LEAKAGE SPECTRUM OF SINGLE TRAPS, FLAT TRAP-ENERGY DENSITY

PREMISES

- Depleted junction: a trap emits electrons and holes in turn; capture is neglected.
- E = trap energy. E_i = level at which the two emission rates are equal (to e₀). k = Boltzmann constant, T = temperature, x = (E − E_i)/kT.
- Emission rates: e_n = e₀ exp(x), e_p = e₀ exp(−x), with the same e₀ for all traps.
- One cycle takes 1/e_n + 1/e_p = 2 cosh(x)/e₀ on average and moves one elementary charge q. Mean current of one trap, as a magnitude:
  i = i_m sech(x), i_m = q e₀/2.
- Mean number of traps per unit energy in one junction: G, constant for |E − E_i| ≤ W, zero outside.
- Smallest current in the window: i_W = i_m sech(W/kT).
- Sought: ν(i), where ν(i) di is the mean number of traps per junction with current between i and i + di, for i_W < i < i_m.

SETTING

Model silicon DRAM junction at 85 °C, so kT = 30.9 meV. Given: i_m = 1 fA and a threshold i₁ = 0.1 fA. Assumed: G = 0.5 per eV and W = 0.3 eV. Then i_W = 1.20 × 10⁻⁴ fA, below i₁. The counts below are the model's.

ATTEMPT (WRONG)

(W1) Invert the current law: E = E_i + kT arcosh(i_m/i).
(W2) Differentiate: |dE/di| = kT / [i √(1 − (i/i_m)²)].
(W3) Convert the density: ν_wrong(i) = G |dE/di| = G kT / [i √(1 − (i/i_m)²)].
(W4) Integrate from i₁ to i_m: N_wrong(>i₁) = G kT arcosh(i_m/i₁) = 0.0462 traps per junction.

SYMPTOM

Count all traps. Integrating ν_wrong from i_W to i_m gives

G kT arcosh(i_m/i_W) = G kT · (W/kT) = G W = 0.150.

The window has width 2W and holds 2GW = 0.300 traps on average. A change of variable conserves their number, so half the traps have been lost.

FAULTY LINE

W1. The equation cosh(x) = i_m/i has two solutions for i < i_m:

x = +arcosh(i_m/i) and x = −arcosh(i_m/i).

W1 keeps the upper one. Traps below E_i give the same currents as their mirror images above E_i, and W3 omits them. The derivative in W2 is correct for each branch.

MENDED DERIVATION

1. Since sech(x) falls with |x|, a trap carries more than i when
   |E − E_i| < kT arcosh(i_m/i).

2. This energy interval has width 2kT arcosh(i_m/i). For i_W ≤ i ≤ i_m it lies inside the window, so
   N(>i) = 2G kT arcosh(i_m/i).

3. The spectrum is ν(i) = −dN(>i)/di. With
   d arcosh(i_m/i)/di = −1 / [i √(1 − (i/i_m)²)],
   the result is

   ν(i) = 2G kT / [i √(1 − (i/i_m)²)], i_W < i < i_m.

CHECKS

- Number: N(>i_W) = 2GW, as required.
- Mean total current from the spectrum:
  ∫ i ν(i) di = 2G kT i_m arccos(i_W/i_m), taken from i_W to i_m.
  Directly over energy:
  G kT i_m ∫ sech(x) dx = 2G kT i_m arccos(sech(W/kT)), taken from −W/kT to W/kT.
  The two agree, since i_W/i_m = sech(W/kT).

SHAPE

- Small currents, i_W < i ≪ i_m: the number per unit ln i is i ν(i) → 2G kT. The spectrum is log-uniform there, with 0.0711 traps per decade of current in the model.
- Upper end: ν diverges as i → i_m, because di/dE = 0 at E = E_i. The number between (1 − δ)i_m and i_m is
  2G kT arcosh[1/(1 − δ)] → 2G kT √(2δ) for δ → 0.
  It vanishes with δ, so the pile-up is integrable.

SIZE OF THE ERROR

Mean number of traps above i₁ per junction:

wrong: 0.0462
right: 0.0924

The wrong count is half the right one at every threshold between i_W and i_m.

The right and the wrong count of traps above a threshold i are plotted together, for i from i_W to i_m, with i_m = 1 fA, G = 0.5 per eV, W = 0.3 eV and a temperature of 85 °C held fixed. At the low-current end the right count reaches all 2GW = 0.300 traps of the window, while the wrong one stops at GW = 0.150.

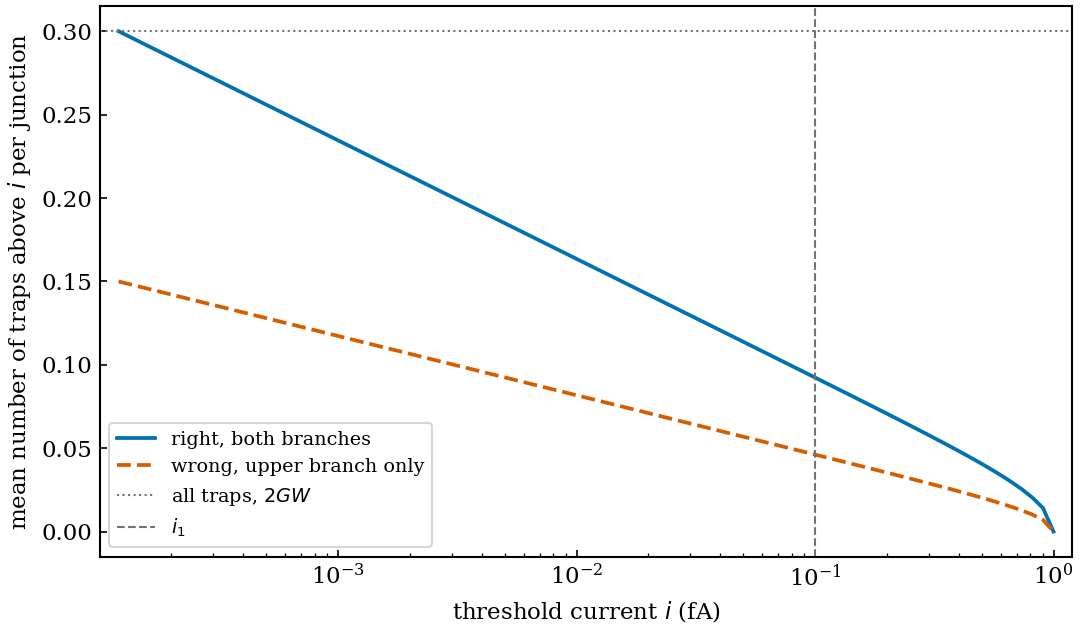

Now let the number of traps above i₁ be Poisson distributed over the junctions. The fraction of junctions with at least one such trap is P = 1 − exp(−N):

wrong: 4.51 %
right: 8.82 %

With s = exp(−N_wrong), the right fraction is 1 − s² and the wrong one 1 − s. Their ratio is 1 + s = 1.95. The slip therefore understates the fraction of affected junctions by a factor that stays below 2 and approaches 2 as G → 0.